# One profile, one length: the wall temperature at the start of a heated channel

**Student:** A heater strip at the channel wall starts at $x=0$. Finding its temperature means solving for the whole field $T(x,y)$. How can a model with a single basis function give the exact answer?

**Lecturer:** Because near the start the whole field is one profile, stretched by one length. First the premises. The strip is a flat platinum film that sends a uniform flux $q$ into the water. The flow is steady, laminar and already developed, and nothing varies across the strip's width. Water is represented by a liquid with constant conductivity $k$ and diffusivity $\alpha$. Heat conduction along $x$ and viscous heating are left out.

Let $y$ be the distance from the heated wall and $\theta=T-T_0$ the rise above the incoming temperature. Inside the thin thermal layer I take the velocity as $u=Gy$, where $G$ is the wall shear rate. I also let the liquid extend to $y\to\infty$, so the glass cover drops out. Then

$$Gy\,\frac{\partial\theta}{\partial x}=\alpha\frac{\partial^2\theta}{\partial y^2},\qquad -k\frac{\partial\theta}{\partial y}\Big|_{y=0}=q,$$

with $\theta\to0$ for $y\to\infty$, and for $x\to0$ at fixed $y>0$.

**Student:** And the single basis function?

**Lecturer:** Call it $F$ and write

$$\theta=\frac{q}{k}\,\delta(x)\,F(\eta),\qquad \eta=\frac{y}{\delta(x)},\qquad F'(0)=-1.$$

The slope condition gives the correct wall flux at every $x$. Now integrate the heat equation over $y$, and then from $0$ to $x$:

$$G\int_0^\infty y\,\theta\,dy=\frac{\alpha q x}{k}
\quad\Rightarrow\quad
\delta^3=\frac{\alpha x}{Gm},\qquad m=\int_0^\infty\eta F\,d\eta .$$

So $\delta\propto x^{1/3}$ for any decaying shape with finite, positive $m$.

## The student's parabola

**Student:** Then I don't need your special function. I'll take $F=\tfrac12(1-\eta)^2$ up to $\eta=1$ and zero beyond. It has the right wall slope, and the energy balance is satisfied.

**Lecturer:** Finish the calculation.

**Student:** The integral is $m=1/24$, so $\delta=(24\alpha x/G)^{1/3}$. The wall rise is $\delta q/(2k)$, which is

$$\theta_w^{\text{par}}=\frac{q}{k}\left(\frac{3\alpha x}{G}\right)^{1/3}.$$

One basis function, closed form, done.

**Lecturer:** The exponent is right, but the coefficient is not yet justified. You have satisfied the heat equation on average over $y$, not at each $y$. Look at the wall: the velocity vanishes there, so the equation demands $F''(0)=0$. What does your parabola have?

**Student:** $F''(0)=1$. So I have to let the equation choose the shape.

## The shape that satisfies the equation everywhere

**Lecturer:** Yes. Stretching $\eta$ merely renames $\delta$, so we may fix the scale by setting

$$\delta=\left(\frac{9\alpha x}{G}\right)^{1/3}.$$

Since $d\delta/dx=\delta/(3x)$, the heat equation becomes

$$F''=3\eta\,(F-\eta F').$$

**Student:** That is a second-order equation with a variable coefficient. Where is the closed form?

**Lecturer:** Name the bracket $w=F-\eta F'$. Differentiating gives $w'=-\eta F''=-3\eta^2w$, so $w=F(0)\,e^{-\eta^3}$. Therefore

$$F''=3F(0)\,\eta\,e^{-\eta^3}.$$

Integrate from the wall outward. The left side gives $F'(\infty)-F'(0)=1$. On the right, $\int_0^\infty\eta e^{-\eta^3}d\eta=\tfrac13\Gamma(2/3)$. Hence

$$F(0)=\frac{1}{\Gamma(2/3)}.$$

The full profile, with $\Gamma(s,z)=\int_z^\infty t^{s-1}e^{-t}dt$, is

$$F(\eta)=\frac{e^{-\eta^3}-\eta\,\Gamma(2/3,\eta^3)}{\Gamma(2/3)}.$$

**Student:** You chose the 9 before you knew $F$. Does the energy balance still hold?

**Lecturer:** Integrate $F''=3\eta(F-\eta F')$ over all $\eta$. The left side is 1. Integration by parts turns the right side into $3(m+2m)=9m$. So $m=1/9$, which is what $\delta^3=\alpha x/(Gm)$ requires.

## Could other modes be missing?

**Student:** You found *a* solution. Perhaps the true field contains further modes that your single function cannot represent.

**Lecturer:** Let $D$ be the difference between two solutions. It has no wall flux. Multiply its heat equation by $D$ and integrate over $y$:

$$\frac{d}{dx}\int_0^\infty\frac{Gy}{2}D^2\,dy=-\alpha\int_0^\infty\left(\frac{\partial D}{\partial y}\right)^2dy\le0 .$$

I consider fields that decay at large $y$, have finite integrals of this kind, and satisfy $\int y\,\theta^2dy\to0$ as $x\to0$. Our solution qualifies, because its integral scales as $\delta^4$. The integral on the left then starts at zero, cannot grow and cannot be negative. So $D=0$, and no mode is missing.

**Student:** Then the one-function model gives the general statement itself:

$$\boxed{\theta_w(x)=\frac{q}{k}\,\frac{(9\alpha x/G)^{1/3}}{\Gamma(2/3)}}$$

**Lecturer:** For every $q$, $k$, $\alpha$, $G$ and $x>0$ under the stated premises. Define the local heat transfer coefficient with the incoming temperature as reference:

$$h(x)=\frac{q}{\theta_w}=k\,\Gamma(2/3)\left(\frac{G}{9\alpha x}\right)^{1/3}\propto x^{-1/3}.$$

The flux stays fixed while the layer it must cross thickens as $x^{1/3}$.

## Numbers

**Student:** Let me see it in a channel.

**Lecturer:** Take two parallel plates a distance $H=$ 1 mm apart, with mean speed $U=$ 0.2 m/s. The developed profile is $u=6U(y/H)(1-y/H)$, so $G=6U/H=$ 1200 s⁻¹. The flux is 5 W/cm². For the model liquid I assume $k=$ 0.6 W/(m K) and $\alpha=$ 1.5 × 10⁻⁷ m²/s.

| $x$ (mm) | $\delta$ (mm) | $\theta_w$ (K) | $h$ (W/(m² K)) | $\delta/H$ |
|---|---|---|---|---|
| 0.5 | 0.0825 | 5.08 | 9840 | 0.0825 |
| 4 | 0.165 | 10.2 | 4920 | 0.165 |

**Student:** Eight times the distance, twice the wall rise and half the coefficient. Why the last column?

**Lecturer:** It checks the straight-line velocity. The plate profile is $u=Gy(1-y/H)$, so replacing it by $Gy$ drops the fraction $y/H$. At $y=\delta$ that fraction is the number in the last column.

**Student:** And my parabola?

**Lecturer:** At $x=$ 4 mm it gives 9.54 K instead of 10.2 K. The ratio of the two wall rises is the same at every $x$:

$$\frac{\theta_w^{\text{par}}}{\theta_w}=\frac{\Gamma(2/3)}{3^{1/3}},$$

which equals 0.9389. Your result is low by 6.1 %.

Your parabola starts too low and bends right at the wall, while the exact profile leaves the wall with the same slope but no curvature. The curves show the rise $\theta$ against $y$ at $x=$ 4 mm, with $q=$ 5 W/cm², $G=$ 1200 s⁻¹ and the model liquid of the table.

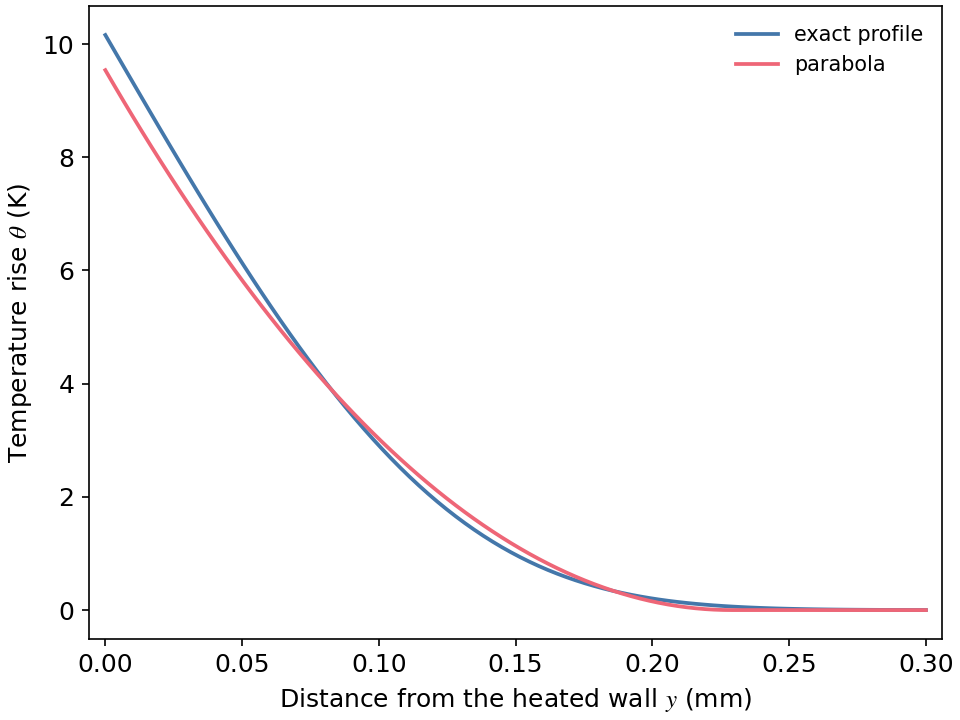

**Student:** So the energy balance gives the power of $x$, and the equation at each $y$ gives the $\Gamma(2/3)$.

**Lecturer:** And one basis function carries both, once its shape satisfies $F''=3\eta(F-\eta F')$.